\section{A polarisable dipole in a spherical cavity}

A dipolar solute polarises its solvent, the polarised solvent produces a field at the solute, and this reaction field enlarges the dipole that caused it. We solve this feedback in a model with two coordinates, one for the solute and one for the solvent, and then show that the general problem of a linearly polarisable point dipole consists of three copies of that model.

\subsection{Premises}

SI units are used. The solvent is a linear, local and isotropic dielectric of static relative permittivity $\varepsilon>1$. It fills the region $r>a$ outside a spherical cavity, whose interior has relative permittivity 1. The solute is a single neutral molecule, which corresponds to infinite dilution, and is represented by a point dipole $m\hat{\mathbf z}$ at the centre. The polar angle $\theta$ is measured from the $z$ axis.

The temperature, the cavity radius and the solvent density are fixed, and polarisations are treated as mean fields without fluctuations. The solvation free energy $\Delta G$ is the equilibrium electrostatic free energy of the solute in the cavity, measured from a reference state in which the solute is in vacuum and the solvent, with its empty cavity already formed, is unpolarised.

\subsection{One coordinate for the solute}

Let the molecule have the dipole moment $\mu>0$ in vacuum, and let it contain a charge $q$ that can move by $x$ along the $z$ axis against a spring of force constant $k$. Its moment is $m=\mu+p$, where $p=qx$ is the induced part. A field $E$ along $z$ displaces the charge by $x=qE/k$, so that $p=\alpha E$. The polarisability $\alpha$ and the energy stored in the spring are
\begin{equation}
\alpha=\frac{q^2}{k},\qquad G_{\mathrm{mol}}=\frac12kx^2=\frac{p^2}{2\alpha}.
\label{eq:pd-solute}
\end{equation}
The quantity $\alpha/4\pi\varepsilon_0$ is the polarisability volume.

\subsection{One coordinate for the solvent}

The free energy of a linear dielectric with a prescribed polarisation $\mathbf P(\mathbf r)$ is the volume integral of $P^2/[2\varepsilon_0(\varepsilon-1)]$ plus the Coulomb energy of the bound charge. Both terms are quadratic in $\mathbf P$, the first positive and the second non-negative, and the coupling to a fixed dipole is linear in $\mathbf P$. There is therefore a single minimum, at which $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$ with $\mathbf E$ the total field.

In vacuum the dipole would produce the field $m\mathbf u/4\pi\varepsilon_0$. We give the polarisation the same shape $\mathbf u$ and a free amplitude $R$:
\begin{equation}
\mathbf P=\frac32\,\varepsilon_0a^3R\,\mathbf u\quad(r>a),\qquad
\mathbf u=\frac{2\cos\theta\,\hat{\mathbf r}+\sin\theta\,\hat{\boldsymbol\theta}}{r^3}.
\label{eq:pd-mode}
\end{equation}
Since $\nabla\cdot\mathbf u=0$ for $r>0$, the bound charge lies on the cavity wall. The outward normal of the dielectric there is $-\hat{\mathbf r}$, so the surface density is $\sigma=-P_r(a)=-3\varepsilon_0R\cos\theta$. Its potential is
\begin{equation}
\phi_\sigma=-Rr\cos\theta\quad(r<a),\qquad
\phi_\sigma=-\frac{Ra^3\cos\theta}{r^2}\quad(r>a).
\label{eq:pd-potential}
\end{equation}
These expressions solve Laplace's equation, agree at $r=a$, and give the radial field the required jump $\sigma/\varepsilon_0$. The amplitude $R$ is thus the uniform reaction field inside the cavity, and the energy of the dipole in it is $-mR$.

With $\int_{r>a}u^2\,d^3r=8\pi/3a^3$, the volume term of the free energy is $3\pi\varepsilon_0a^3R^2/(\varepsilon-1)$. The Coulomb term is $\frac12\oint\sigma\phi_\sigma\,dS=2\pi\varepsilon_0a^3R^2$. Their sum is
\begin{equation}
G_{\mathrm{solv}}=\pi\varepsilon_0a^3\,\frac{2\varepsilon+1}{\varepsilon-1}\,R^2=\frac{R^2}{2f},
\label{eq:pd-solvent}
\end{equation}
which defines the reaction-field factor
\begin{equation}
f=\frac{g}{4\pi\varepsilon_0a^3},\qquad g=\frac{2(\varepsilon-1)}{2\varepsilon+1}.
\label{eq:pd-f}
\end{equation}
The pure number $g$ increases from 0 to 1 as $\varepsilon$ runs from 1 to infinity. At fixed $m$, the minimum of $R^2/2f-mR$ lies at $R=fm$.

It remains to show that no other polarisation pattern is needed. By Eq.~\eqref{eq:pd-potential} the wall charge acts outside the cavity as a dipole $-4\pi\varepsilon_0a^3R$, which equals $-gm$ at the minimum. The total field in the solvent is then
\begin{equation}
\mathbf E=\frac{(1-g)\,m}{4\pi\varepsilon_0}\,\mathbf u
=\frac{3m}{2\varepsilon+1}\,\frac{\mathbf u}{4\pi\varepsilon_0}.
\label{eq:pd-outer}
\end{equation}
Equation~\eqref{eq:pd-mode} with $R=fm$ gives $\mathbf P=3gm\mathbf u/8\pi$, and this equals $\varepsilon_0(\varepsilon-1)\mathbf E$ at every point of the solvent. For each value of $m$, the single mode therefore contains the minimum over all polarisation fields.

\subsection{Solution of the two-coordinate model}

Adding the spring energy, the solvent free energy and the coupling gives
\begin{equation}
G(p,R)=\frac{p^2}{2\alpha}+\frac{R^2}{2f}-(\mu+p)R,
\label{eq:pd-model}
\end{equation}
with the reference state as the zero. The conditions $\partial G/\partial p=0$ and $\partial G/\partial R=0$ read
\begin{equation}
\begin{pmatrix}1/\alpha&-1\\-1&1/f\end{pmatrix}
\begin{pmatrix}p\\R\end{pmatrix}
=\begin{pmatrix}0\\\mu\end{pmatrix}.
\label{eq:pd-linear}
\end{equation}
The first row, $p=\alpha R$, says that the solute responds to the reaction field. The second, $R=f(\mu+p)$, says that the solvent responds to the whole moment, induced part included. The matrix has positive diagonal elements and the determinant $(1-f\alpha)/f\alpha$, so it is positive definite when $f\alpha<1$. Under this condition the equilibrium moment $\mu^*=\mu+p^*$ and the equilibrium reaction field are
\begin{equation}
\mu^*=\frac{\mu}{1-f\alpha},\qquad R^*=f\mu^*=\frac{f\mu}{1-f\alpha}.
\label{eq:pd-mustar}
\end{equation}
Completing the square, first in $p$ and then in $R$, turns Eq.~\eqref{eq:pd-model} into
\begin{equation}
G=\frac{(p-\alpha R)^2}{2\alpha}+\frac{1-f\alpha}{2f}\,(R-R^*)^2-\frac12\,\frac{f\mu^2}{1-f\alpha}.
\label{eq:pd-squares}
\end{equation}
Both squares vanish at equilibrium, which leaves
\begin{equation}
\Delta G=-\frac12\,\frac{f\mu^2}{1-f\alpha}=-\frac12f\mu\mu^*.
\label{eq:pd-dG}
\end{equation}
For $f\alpha>1$ the second square has a negative coefficient, and the model has no minimum.

A rigid dipole, $\alpha=0$, has the solvation free energy $\Delta G_0=-\frac12f\mu^2$. Polarisability thus multiplies the moment and the free energy by the same factor $1/(1-f\alpha)$. To see why this factor enters $\Delta G$ once, although the free energy is quadratic in the dipole, evaluate the three terms of Eq.~\eqref{eq:pd-model} at equilibrium:
\begin{equation}
G_{\mathrm{mol}}=\frac12(f\alpha)f\mu^{*2},\qquad
G_{\mathrm{solv}}=\frac12f\mu^{*2},\qquad
G_{\mathrm{int}}=-f\mu^{*2}.
\label{eq:pd-parts}
\end{equation}
The last two add up to $-\frac12f\mu^{*2}$, the solvation free energy of a rigid dipole of size $\mu^*$. The first is the work of stretching the molecule from $\mu$ to $\mu^*$, and including it cancels one of the two factors $1/(1-f\alpha)$.

The same solution is reached by letting solvent and solute respond in turn. Starting from $m_0=\mu$, each cycle gives $m_{j+1}=\mu+f\alpha\,m_j$, so that
\begin{equation}
m_j=\mu\sum_{i=0}^{j}(f\alpha)^i=\mu^*\left[1-(f\alpha)^{j+1}\right].
\label{eq:pd-series}
\end{equation}
The product $f\alpha$ is the gain of one cycle, and the iteration converges under the same condition, $f\alpha<1$, that makes the equilibrium stable.

Neither coordinate can be removed: freezing $p$ at zero gives the rigid dipole, and freezing $R$ at zero gives no solvation. Nor can a solute with finitely many quantum levels replace the spring over the whole range $0<f\alpha<1$. Its mean moment is bounded by the extreme eigenvalues of its dipole operator, whereas $\mu^*$ grows without bound as $f\alpha\to1$.

\subsection{Eliminating the cavity radius}

We now add a premise that ties $\alpha$ to $a$. Let $n>1$ be the refractive index of the pure liquid solute, and let this liquid, of number density $N$, obey the Lorentz--Lorenz relation $(n^2-1)/(n^2+2)=N\alpha/3\varepsilon_0$. This takes the polarisability to be isotropic and to have the same value in a static field as at the frequency to which $n$ refers. If the cavity is assigned the volume per molecule, $4\pi a^3/3=1/N$, then
\begin{equation}
\frac{\alpha}{4\pi\varepsilon_0a^3}=\frac{n^2-1}{n^2+2}\equiv\eta.
\label{eq:pd-LL}
\end{equation}
The radius cancels from the gain, $f\alpha=g\eta$. Because $g$ and $\eta$ both lie between 0 and 1, the stability condition is satisfied. Putting the terms over a common denominator gives
\begin{equation}
1-f\alpha=\frac{(2\varepsilon+1)(n^2+2)-2(\varepsilon-1)(n^2-1)}{(2\varepsilon+1)(n^2+2)}
=\frac{3(2\varepsilon+n^2)}{(2\varepsilon+1)(n^2+2)},
\end{equation}
and Eqs.~\eqref{eq:pd-mustar} and \eqref{eq:pd-dG} become
\begin{equation}
\frac{\mu^*}{\mu}=\frac{(n^2+2)(2\varepsilon+1)}{3(2\varepsilon+n^2)},\qquad
\Delta G=-\frac{\mu^2}{4\pi\varepsilon_0a^3}\,\frac{(\varepsilon-1)(n^2+2)}{3(2\varepsilon+n^2)}.
\label{eq:pd-onsager}
\end{equation}
At fixed $n$ the enhancement of the moment is independent of $a$. It rises with $\varepsilon$ from 1 in vacuum to the limit $(n^2+2)/3$. The free energy retains the factor $a^{-3}$.

\subsection{A polar solute in a nonpolar solvent}

Take a model solute with the assumed parameters $\mu=3.0$~D, $a=0.30$~nm and $n=1.35$, diluted in a model nonpolar liquid with an assumed permittivity $\varepsilon=2.0$. All numbers that follow are properties of this model.

Equation~\eqref{eq:pd-LL} gives $\eta=0.215$ and a polarisability volume of 5.81~\AA$^3$. With $g=0.400$ the gain is $f\alpha=0.0861$. The moment grows by the factor $\mu^*/\mu=1.094$ to $\mu^*=3.283$~D, and the reaction field is $R^*=1.46$~V/nm. If the mobile charge, in units of the elementary charge $e$, is assumed to be $q/e=1$, the spring has $k=39.7$~N/m and is stretched by 0.0588~\AA. The first two cycles of Eq.~\eqref{eq:pd-series} give $m_1=3.258$~D and $m_2=3.280$~D.

Per mole of solute, the terms of Eq.~\eqref{eq:pd-parts} are 0.41~kJ for stretching the molecules, 4.81~kJ for polarising the solvent and $-9.61$~kJ for the interaction. Their sum is $\Delta G=-4.39$~kJ/mol, compared with $\Delta G_0=-4.01$~kJ/mol for the rigid dipole. The share of $\Delta G$ due to polarisability is $(\Delta G-\Delta G_0)/\Delta G=f\alpha$, or 8.6 per cent.

Polarisability deepens the solvation free energy at every permittivity, and its share grows with $\varepsilon$ towards 21.5 per cent as $\Delta G$ levels off at $-12.79$ kJ/mol. The figure shows $\Delta G$ against $\varepsilon$ at fixed $\mu=3.0$ D, $a=0.30$ nm and $n=1.35$, together with the values $-\frac12f\mu^2$ and $-\frac12f\mu^{*2}$ for rigid dipoles of size $\mu$ and $\mu^*$. The polarisable dipole lies between the two, above the lower curve by the work $G_{\mathrm{mol}}$ of stretching the molecule.

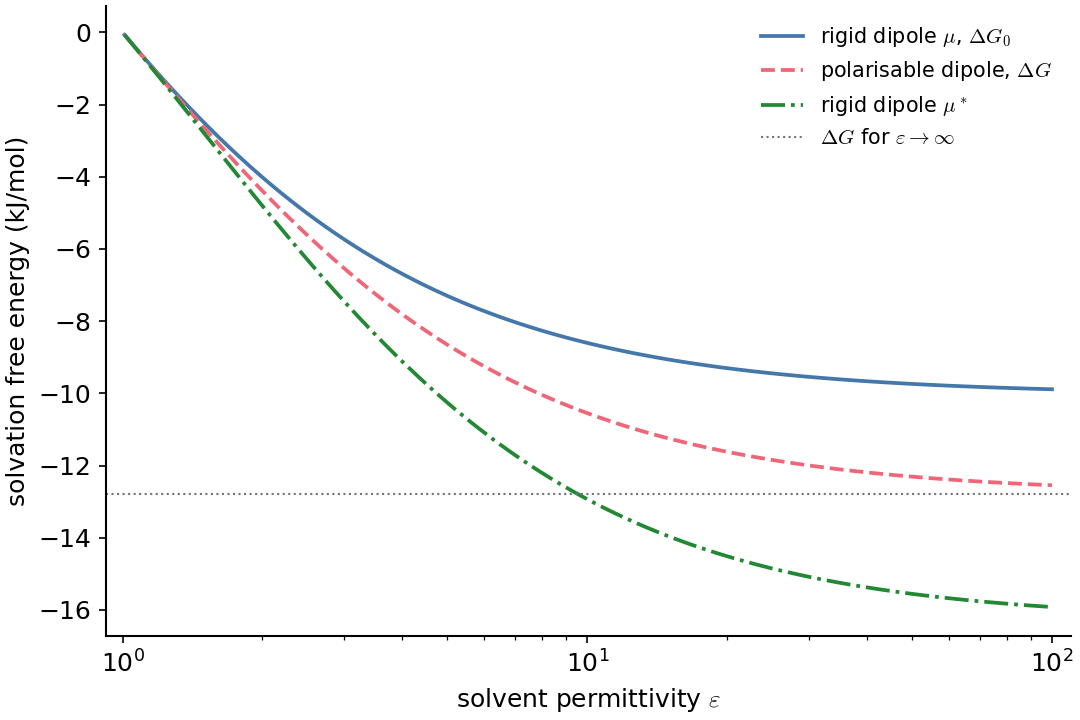

The table repeats the calculation for the same solute at three further assumed permittivities and in the limit $\varepsilon\to\infty$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\varepsilon$ & $g$ & $f\alpha$ & $\mu^*/\mu$ & $\Delta G_0$ (kJ/mol) & $\Delta G$ (kJ/mol)\\
\hline
2.0 & 0.400 & 0.086 & 1.094 & $-4.01$ & $-4.39$\\
5 & 0.727 & 0.156 & 1.186 & $-7.30$ & $-8.65$\\
20 & 0.927 & 0.199 & 1.249 & $-9.30$ & $-11.62$\\
80 & 0.981 & 0.211 & 1.268 & $-9.85$ & $-12.49$\\
$\infty$ & 1 & 0.215 & 1.274 & $-10.04$ & $-12.79$\\
\hline
\end{tabular}
\end{center}

The independence of the radius requires $\alpha$ to scale as $a^3$. Return to $\varepsilon=2.0$ and enlarge the cavity to an assumed radius of 0.35~nm. At fixed $n$ the enhancement remains 1.094, while $\Delta G$ becomes $-2.77$~kJ/mol. At fixed $\alpha$, so that Eq.~\eqref{eq:pd-LL} no longer holds with the original $n$, the enhancement falls to 1.057.

\subsection{Comparison with the general statement}

Consider any point-dipole solute whose free energy in a uniform static field $\mathbf E$, with its orientation fixed and its internal variables in equilibrium, is
\begin{equation}
F(\mathbf E)=F(0)-\boldsymbol\mu\cdot\mathbf E-\frac12\,\mathbf E\cdot\boldsymbol\alpha\,\mathbf E,
\label{eq:pd-linearsolute}
\end{equation}
where $\boldsymbol\alpha$ is a symmetric tensor. A set of harmonic modes with force constants $k_j$ and dipole derivatives $\mathbf q_j$ has this form, with $\boldsymbol\alpha=\sum_j\mathbf q_j\mathbf q_j^{\mathsf T}/k_j$. So does the quantised spring. Completing the square in its potential $\frac12kx^2-(\mu+qx)E$ displaces the oscillator without changing its frequency, and every level, hence the free energy at any temperature, shifts by $-\mu E-\frac12\alpha E^2$.

The solvent is isotropic, so it has three modes of the form \eqref{eq:pd-mode}, one for each Cartesian direction and all with the same $f$. The function to be minimised is $R^2/2f+F(\mathbf R)-F(0)$. Along the principal axes of $\boldsymbol\alpha$, with principal values $\alpha_i$ and dipole components $\mu_i$, it separates into three terms. Provided that $f\alpha_i<1$ for each axis, the minimum gives
\begin{equation}
\mu_i^*=\frac{\mu_i}{1-f\alpha_i},\qquad
\Delta G=-\frac f2\sum_{i=1}^{3}\frac{\mu_i^2}{1-f\alpha_i}
=-\frac f2\,\boldsymbol\mu\cdot(\mathbf 1-f\boldsymbol\alpha)^{-1}\boldsymbol\mu.
\label{eq:pd-general}
\end{equation}
Each axis is one copy of the two-coordinate model. If $\boldsymbol\alpha$ is isotropic, or if $\boldsymbol\mu$ lies along a principal axis, Eq.~\eqref{eq:pd-general} reduces to Eqs.~\eqref{eq:pd-mustar} and \eqref{eq:pd-dG}, whatever the number of internal modes.

Equation~\eqref{eq:pd-onsager} can also be obtained without a self-consistency argument. Replace the solute by a dielectric sphere of radius $a$ and relative permittivity $n^2$ with a rigid point dipole $m_c$ at its centre. The potentials inside and outside are
\begin{equation}
\phi_{\mathrm{in}}=\frac{\cos\theta}{4\pi\varepsilon_0}\left(\frac{m_c}{n^2r^2}-\frac{Br}{a^3}\right),\qquad
\phi_{\mathrm{out}}=\frac{C\cos\theta}{4\pi\varepsilon_0r^2}.
\end{equation}
Continuity of the potential and of the normal displacement requires $m_c/n^2-B=C$ and $2m_c+n^2B=2\varepsilon C$, whence $C=3m_c/(2\varepsilon+n^2)$. In vacuum $C$ must equal $\mu$, which fixes $m_c=(n^2+2)\mu/3$. In the solvent, Eq.~\eqref{eq:pd-outer} identifies $C$ with $3\mu^*/(2\varepsilon+1)$, and this reproduces the ratio $\mu^*/\mu$ of Eq.~\eqref{eq:pd-onsager}.

The uniform field acting on $m_c$ is $B/4\pi\varepsilon_0a^3$. It is proportional to $m_c$, so the work of building up the dipole carries a factor $\frac12$. The self-energy of the point dipole is the same in solvent and in vacuum and cancels in the difference. Using $B(\varepsilon)-B(1)=\mu-C$, we find
\begin{equation}
\Delta G=-\frac{m_c\,(\mu-C)}{8\pi\varepsilon_0a^3}
=-\frac{\mu^2}{4\pi\varepsilon_0a^3}\,\frac{(\varepsilon-1)(n^2+2)}{3(2\varepsilon+n^2)}.
\end{equation}
For the model solute with $a=0.30$~nm and $\varepsilon=2.0$, the sphere has $m_c=3.822$~D and $C=1.970$~D. These give $\mu^*=3.283$~D and $\Delta G=-4.39$~kJ/mol, the values found from the two-coordinate model.